# How a nearly flat band spreads

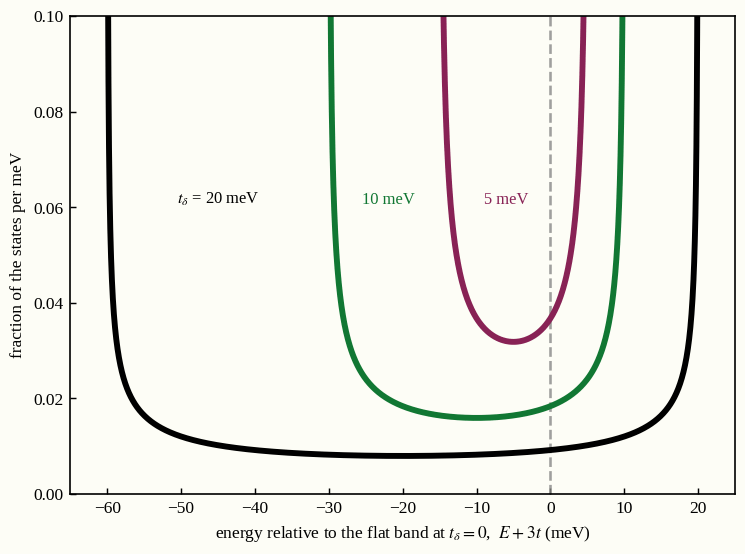

Start with the black curve and follow its two steep walls down to the energy axis. They stand 80 meV apart. Now go to the green pair, then the dark red one. Each time $t_\delta$ is halved, the distance between the walls halves too, and the floor of the curve doubles in height.

The band belongs to a nearest-neighbour tight-binding model of $e_g$ electrons on a simple cubic lattice. Along Γ–X, taken as the $x$ direction, the $y^2-z^2$ orbital has no σ hopping, so with σ hopping alone its energy stays at $-3t$. The weak sideways δ hopping, $t_\delta$, bends it:

$$E+3t=-t_\delta\,(1+2\cos k_xa).$$

We count states evenly in $k_x$ on this one line, so these curves are not the density of states of the whole crystal. The walls mark Γ and X, where the band is level in $k_x$ and states crowd together in energy.

Because $t_\delta$ only multiplies the energy, all three curves are one shape, stretched sideways and lowered to keep the area at 1. Try a rectangle under the black curve, from wall to wall and up to the floor: $80\ \text{meV}\times0.008\ \text{meV}^{-1}\approx0.64$. Do the same for green, with the floor height you read yourself. You get the same share, $2/\pi$. The remaining 36% or so sits above the floor level, mostly towards the walls, however narrow the band becomes.

Now the dashed line. In every curve it leaves one quarter of the width on its right. How many states is that? The line is crossed where $1+2\cos k_xa=0$, at $k_xa=2\pi/3$. From there to X is one third of the path, so one third of the states lie to the right. Changing $t_\delta$ moves both walls, but never this fraction: the state at $2\pi/3$ keeps its energy.

Here is a case that isn't drawn: $t_\delta=-2.5$ meV. Sketch it before I go on.

Take the dark red curve. Halve its horizontal distances from the dashed line and double its heights. Then the minus sign: reflect the result in the dashed line. The walls land at $-2.5$ and $+7.5$ meV, and Γ is now the upper one. For the floor, double the height you read on the dark red curve, and check it against $1/(2\pi|t_\delta|)$. The third of the states that lay above the dashed line now lies below it.